Apparent tunnelling mass of an oxide with Franz dispersion

Conventions. The oxide fills 0 ≤ z ≤ d and carries a uniform field of magnitude F, so the oxide voltage is V = Fd. The elementary charge is q > 0, h = 2πħ, and mₑ is the free-electron mass. The depth U = E_c(z) − E of an electron of energy E is counted downward from the local conduction-band edge E_c(z) of the oxide, whose gap is E_g. At the emitting interface the Fermi level of the emitter lies at depth φ, an energy independent of F, with 0 < φ < E_g. An electron at that level has U(z) = φ − qFz. We write x = φ/E_g.

The model has no image potential, traps or oxide charge. Tunnelling is elastic and conserves the wave vector k∥ parallel to the interfaces. The transmission is taken in the WKB form T = exp(−S), where S is twice the integral of the decay constant over the forbidden part of the path, and S ≫ 1 is a premise.

Problem 1. Which mass is the band-edge mass?

Two isotropic bands, separated by E_g at wave number k = 0, are coupled by a matrix element ħvk, where v is a constant velocity. Find the band-edge mass m and the decay constant κ(U) inside the gap.

Solution.

On the band edges. Count the energy η from midgap. The 2 × 2 Hamiltonian has diagonal elements ±E_g/2 and off-diagonal elements ħvk, so its eigenvalues obey

η² = E_g²/4 + ħ²v²k².

To order k² this gives η = ±(E_g/2 + ħ²v²k²/E_g). Comparison with ħ²k²/(2m) yields m = E_g/(2v²) at both edges.

On the gap. Put η = E_g/2 − U and k² = −κ². Then ħ²v²κ² = U(E_g − U), and eliminating v gives the Franz dispersion

κ(U) = √[2mU(1 − U/E_g)]/ħ.   (1)

It vanishes at both band edges and is unchanged by the exchange U → E_g − U. Since k² = k_z² + k∥², an electron with k∥ ≠ 0 decays along z with the constant √(κ² + k∥²).

On the word "parabolic". A single parabolic band of mass m_app has

κ_p(U) = √(2m_app U)/ħ.   (2)

Equations (1) and (2) agree at the depth U if m_app = m(1 − U/E_g). No single value of m_app makes them agree at two different depths inside the gap.

Problem 2. What does a parabolic fit measure?

Define the apparent mass m_app as the mass for which (2) gives the same exponent S as (1), for an electron at the Fermi level with k∥ = 0 and with φ, d and F known. Express m_app as an average along the path.

Solution.

On the weight. Both dispersions have the same forbidden path, the part of the oxide where U > 0. Equating the exponents gives

√m_app ∫√U dz = √m ∫√U √(1 − U/E_g) dz.

Define the average of a quantity f along this path as ⟨f⟩ = ∫f √U dz / ∫√U dz. Each slice is thereby weighted by its share of the parabolic exponent, and

m_app = m ⟨√(1 − U/E_g)⟩².   (3)

On the order of averaging and squaring. For any f we have ⟨f⟩² = ⟨f²⟩ − σ², where σ² ≥ 0 is the variance of f. With f = √(1 − U/E_g), equation (3) becomes

m_app/m = 1 − ⟨U⟩/E_g − σ².   (4)

The apparent mass is thus set by the mean depth of the path and by the spread of depths along it. For qV < φ the path covers the depths from φ − qV to φ, so the voltage sets the range over which (3) averages, while m and E_g stay fixed.

Problem 3. Which mass does low-bias direct tunnelling give?

Take both electrodes at zero temperature. Let them supply and accept every state needed, so that the k∥ integral may extend to infinity. The Landauer current density, with a factor 2 for spin, is

J = (2q/h) ∫dE ∫T d²k∥/(2π)²,   (5)

where E runs between the two Fermi levels. Find the conductance per area G = J/V for V → 0, expanding S to first order in k∥². Deduce the apparent mass.

Solution.

On the barrier. As V → 0 the barrier becomes a rectangle with U = φ throughout, and the energy window has the width qV. Write κ₀ = κ(φ). The exponent is

S = 2d√(κ₀² + k∥²) ≈ 2κ₀d + k∥²d/κ₀.

On the prefactor. After the angular integration, d²k∥/(2π)² becomes d(k∥²)/(4π). The integral of exp(−k∥²d/κ₀) over k∥² is κ₀/d, so

G = [q²κ₀/(2πhd)] exp(−2κ₀d).   (6)

Without the expansion, the substitution K² = κ₀² + k∥² gives (6) multiplied by 1 + 1/(2κ₀d). The relative term dropped is therefore 1/S, with S taken at k∥ = 0.

On the fit. By (6), a plot of ln(Gd) against d is a straight line of slope −2κ₀. A parabolic reading of that slope sets κ₀ = √(2m_app φ)/ħ. With (1), the direct-tunnelling mass is

m_DT = m(1 − x) = m(1 − φ/E_g).   (7)

This is (4) with ⟨U⟩ = φ and σ² = 0, and it involves no expansion in x. The dispersion enters (6) through the single number κ₀, so a thickness series at low bias cannot separate m from E_g.

Problem 4. Which mass does the triangular barrier give?

For qV > φ, the Fowler–Nordheim regime, find S and the apparent mass in closed form.

Solution.

On the path. The depth falls from φ to zero at z = φ/(qF), which lies inside the oxide, and the forbidden path ends there. Since dz = −dU/(qF),

S = B/F,   B = (2/q) ∫₀^φ κ(U) dU.   (8)

The field stretches or shortens the path but leaves the range of depths unchanged, so B depends on neither F nor d.

On the integral. Put U = E_g u in (8). Then

B = 2√(2mE_g³) I(x)/(qħ),   I(x) = ∫₀^x √[u(1 − u)] du.

The substitution u = sin²α turns the integrand, together with du, into 2 sin²α cos²α dα = (1 − cos 4α) dα/4. The upper limit is θ = arcsin √x, so I = θ/4 − (sin 4θ)/16. Using sin 4θ = 4(1 − 2x)√[x(1 − x)], we obtain

I(x) = [θ − (1 − 2x)√(x(1 − x))]/4.   (9)

On the fit. Inserting the parabolic form (2) in (8) gives

B = 4√(2m_app φ³)/(3qħ).   (10)

Equating the two expressions for B gives the Fowler–Nordheim mass

m_FN = m g(x)²,   g(x) = 3I(x)/(2x^(3/2)).   (11)

Problem 5. Is the Fowler–Nordheim plot still straight?

Equation (8) describes one electron, whereas J sums over many. Evaluate (5) with S expanded to first order in k∥² and in the energy ε below the Fermi level. Take qV far enough above φ that every contributing electron reaches its turning point inside the oxide, and extend the ε integral to infinity.

Solution.

On the energy. An electron at ε enters the oxide at depth φ + ε. This moves the upper limit of the integral in (8) and raises S by 2κ₀ε/(qF).

On the parallel wave vector. Replacing κ by √(κ² + k∥²) changes the integrand and moves the turning point. The integrand vanishes at the turning point, so the derivative with respect to k∥² has no boundary term. The exponent rises by Λk∥²/(qF), where

Λ = ∫₀^φ dU/κ(U) = 2ħθ √[E_g/(2m)].

The last form follows from the substitution of Problem 4.

On the factor F². The ε integral gives qF/(2κ₀), and the k∥² integral gives qF/Λ. Each supplies one power of F, and

J = [q³F²/(4πhκ₀Λ)] exp(−B/F).

Since κ₀ = √(2mE_g) sin θ cos θ/ħ and φ = E_g sin²θ, the product κ₀Λ equals 2φθ/tan θ. Hence

J = [q³F²/(8πhφ)] (tan θ/θ) exp(−B/F).   (12)

On the plot. By (12), ln(J/F²) against 1/F is a straight line of slope −B, so a parabolic reading of the slope returns (11). The parabolic band is the limit E_g → ∞, in which θ → 0 and tan θ/θ → 1. A finite gap changes the slope and the intercept but does not bend the line. Within these premises, a straight plot is no evidence for a parabolic band.

Problem 6. Where does the factor 3/5 come from?

Expand m_FN to first order in x and bound the remainder.

Solution.

On the mean depth. Put s = U/φ. On the triangle, s runs linearly with z from 1 to 0, so the normalised weight of Problem 2 is (3/2)√s ds. Its moments are

⟨sⁿ⟩ = (3/2) ∫₀¹ s^(n + 1/2) ds = 3/(2n + 3).

Thus ⟨s⟩ = 3/5 and ⟨s²⟩ = 3/7, and the variance of s is 3/7 − 9/25 = 12/175. The mean depth is 3φ/5. It exceeds the unweighted mean φ/2 because the deep slices contribute more to the exponent. Equation (4) now reads

m_FN/m = 1 − 3x/5 − σ².   (13)

On the remainder. The variance of f is half the mean of [f(s) − f(s′)]² over two independent values s and s′. For f = √(1 − xs), the magnitude of df/ds lies between x/2 and x/(2√(1 − x)). By the mean value theorem, σ² lies between the squares of these two slopes, each multiplied by the variance 12/175 of s:

3x²/175 ≤ σ² ≤ 3x²/[175(1 − x)].   (14)

The remainder is of second order, and to first order

m_FN ≈ m[1 − 3φ/(5E_g)].

This form lies above the full value (11) by mσ². The slope B is proportional to √m_FN, so its first-order factor is 1 − 3x/10.

On the ordering. For 0 < s < 1 we have √(1 − x) < √(1 − xs) < 1. Averaging and squaring gives

m_DT < m_FN < m

for every x between 0 and 1.

Problem 7. How does one mass turn into the other?

Put r = qV/φ. For 0 < r < 1 find the apparent mass, defined as in Problem 2 by matching the exponent at one voltage, and show that it rises with r.

Solution.

On the trapezoid. The forbidden path now spans the whole oxide, and s runs from 1 to 1 − r. The two integrals of Problem 2 are those of the full triangle minus those of the missing tip, so

m_app/m = [3(I(x) − I(x(1 − r))) / (2x^(3/2)(1 − (1 − r)^(3/2)))]².   (15)

The same subtraction gives the mean depth

⟨U⟩/φ = (3/5) [1 − (1 − r)^(5/2)] / [1 − (1 − r)^(3/2)].   (16)

At fixed r neither expression contains d. As r → 0 the mean depth tends to φ and (15) tends to (7). At r = 1 the mean depth is 3φ/5 and (15) equals (11).

On the direction of change. Raising r adds a slice at the shallow end of the interval of s and leaves the relative weights of the other slices unchanged. The new slice has a larger √(1 − xs) than any of them, so the average in (3) rises. The apparent mass therefore climbs monotonically from m_DT to m_FN as qV goes from 0 to φ. Beyond that point the range of depths is fixed, and the mass stays at m_FN.

The reduced voltage r runs in the figure from the rectangular barrier into the triangular regime, at fixed φ = 2.7 eV and with the assumed values E_g = 9 eV and m = 0.5 mₑ of Problem 9. The apparent mass climbs from m_DT = 0.350 mₑ to m_FN = 0.409 mₑ at r = 1 and then stays constant, well below the band-edge mass. The second curve, (4) without σ², lies only slightly higher, so the mean depth accounts for nearly all of the change.

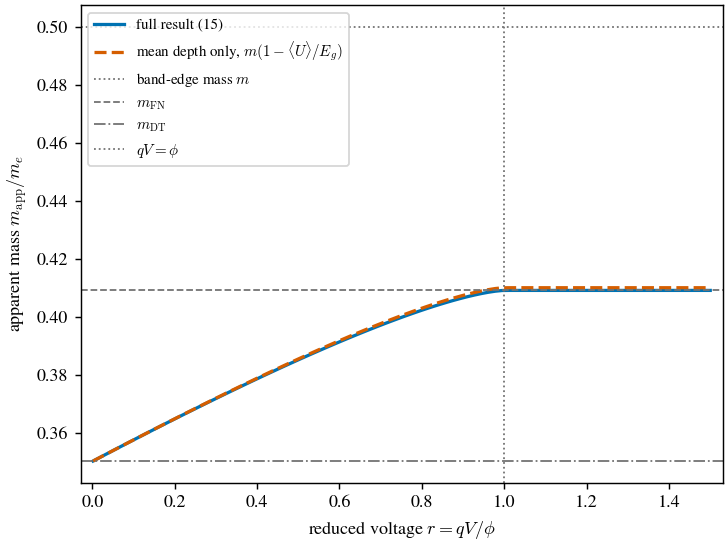

Problem 8. Can the two fits return the band-edge mass?

Suppose that φ, m_DT and m_FN are known for one oxide that obeys (1). Recover m and E_g.

Solution.

On uniqueness. The ratio of the two masses does not contain m:

R = m_FN/m_DT = g(x)²/(1 − x) = ⟨√[(1 − xs)/(1 − x)]⟩²,   (17)

where the average is that of the triangle. The derivative of (1 − xs)/(1 − x) with respect to x is (1 − s)/(1 − x)², which is positive for s < 1. Hence R increases with x. It starts from 1 at x = 0 and diverges as x → 1, because g(1) = 3π/16 is not zero. Each R > 1 thus fixes one x, and then m = m_DT/(1 − x) and E_g = φ/x.

On a shortcut. The terms linear in x cancel in the following combination of (7) and (13):

m₁ = (5m_FN − 3m_DT)/2 = m(1 − 5σ²/2).   (18)

The estimate m₁ lies below m by a term of second order, which (14) bounds. The corresponding estimate x₁ = 1 − m_DT/m₁ lies below x, so the gap estimate φ/x₁ lies above E_g.

On fitting the barrier instead. Suppose the band-edge mass m is imposed on a parabolic model and the barrier height is left free. The low-bias slope fixes the product of mass and barrier height, and the Fowler–Nordheim slope fixes the product of mass and barrier height cubed. The fitted heights are then

φ_DT = φ(1 − x),   φ_FN = φ g(x)^(2/3).

The dependence on the regime has moved from the mass into the barrier height.

Problem 9. What are the masses for a model of 4H-SiC/SiO₂?

Take φ = 2.7 eV and represent the SiC by the emitter of Problem 3. For the oxide assume (1), with an assumed gap E_g = 9 eV and an assumed band-edge mass m = 0.5 mₑ. The results rest on these assumed parameters and are those of the model. Find both slopes, both apparent masses and the crossover between them, and test the shortcut (18). Then find the masses for holes.

Solution.

On low bias. Here x = 0.300. Equation (1) gives κ₀ = 4.98 nm⁻¹, so ln(Gd) falls by 9.96 per nanometre of oxide. By (7),

m_DT = 0.350 mₑ.

On high field. Equations (9) and (11) give θ = 0.5796 rad, I = 0.09908 and g = 0.9045. Hence

m_FN = 0.4091 mₑ,

and (10) gives B = 19.4 V/nm. The first-order formula gives 0.4100 mₑ. The difference corresponds to σ² = 0.00186, inside the bounds 0.00154 and 0.00220 of (14). The Fowler–Nordheim mass exceeds the direct-tunnelling mass of the same oxide by 16.9 percent.

On the crossover. Equations (15) and (16) give:

r → 0:   ⟨U⟩ = 2.70 eV,   m_app = 0.350 mₑ
r = 1/4:   ⟨U⟩ = 2.37 eV,   m_app = 0.368 mₑ
r = 1/2:   ⟨U⟩ = 2.06 eV,   m_app = 0.385 mₑ
r = 3/4:   ⟨U⟩ = 1.79 eV,   m_app = 0.400 mₑ
r ≥ 1:   ⟨U⟩ = 1.62 eV,   m_app = 0.409 mₑ

On the way back. Solving (17) with R = 1.169 returns the assumed m and E_g. The shortcut (18) gives m₁ = 0.498 mₑ and a gap of 9.10 eV. A parabolic fit with m imposed would instead report φ_DT = 1.89 eV and φ_FN = 2.53 eV for the same interface.

On holes. For this note read φ as the conduction-band offset. With the 4H-SiC gap of 3.26 eV (compiled value, Deguchi 2016), the valence-band offset of the model is φ_h = E_g − φ − E_g(SiC) = 3.04 eV. Because (1) is symmetric under U → E_g − U, the exponents for a hole at the SiC valence-band edge follow from the same integrals, with the field reversed and x replaced by φ_h/E_g = 0.338. The apparent hole masses are 0.331 mₑ for the rectangle and 0.397 mₑ for the triangle. Both lie below their electron counterparts, although the two oxide bands have the same edge mass, because the hole starts farther from its band edge.

Problem 10. What does it cost to carry a fitted mass into the other regime?

In the model of Problem 9, use a parabolic band of mass m_FN to predict the low-bias conductance of an oxide 3 nm thick. Then use a parabolic band of mass m_DT to predict the current through an oxide 40 nm thick at F = 0.8 V/nm. Compare each prediction with the Franz result.

Solution.

On the thin oxide. The Franz exponent is 2κ₀d = 29.9, and (6) gives G = 1.08 × 10⁻⁴ S/cm². The parabolic band of mass m_FN has the decay constant κ₀√R at depth φ. Its prediction G_p obeys

G_p/G = √R exp[−2κ₀d(√R − 1)].

The exponent is too large by 2.42, and the predicted conductance is too low by a factor of 10.4.

On the thick oxide. The oxide voltage is 32 V and the turning point lies at z = 3.38 nm, so the barrier is triangular. The Franz exponent is B/F = 24.2, and (12) gives J = 0.00124 A/cm². The parabolic band of mass m_DT has the slope B/√R by (10), and it lacks the factor tan θ/θ = 1.13. Its prediction J_p obeys

J_p/J = (θ/tan θ) exp[(B/F)(1 − 1/√R)].

The predicted current is too high by a factor of 5.45.

On the opposite signs. Both exponent errors follow from R > 1. The rectangle holds the electron at the depth φ, while the triangle has the mean depth 3φ/5. The one Franz oxide of this 4H-SiC/SiO₂ model, with m = 0.5 mₑ, therefore needs the parabolic mass 0.350 mₑ at low bias and 0.409 mₑ in the Fowler–Nordheim regime.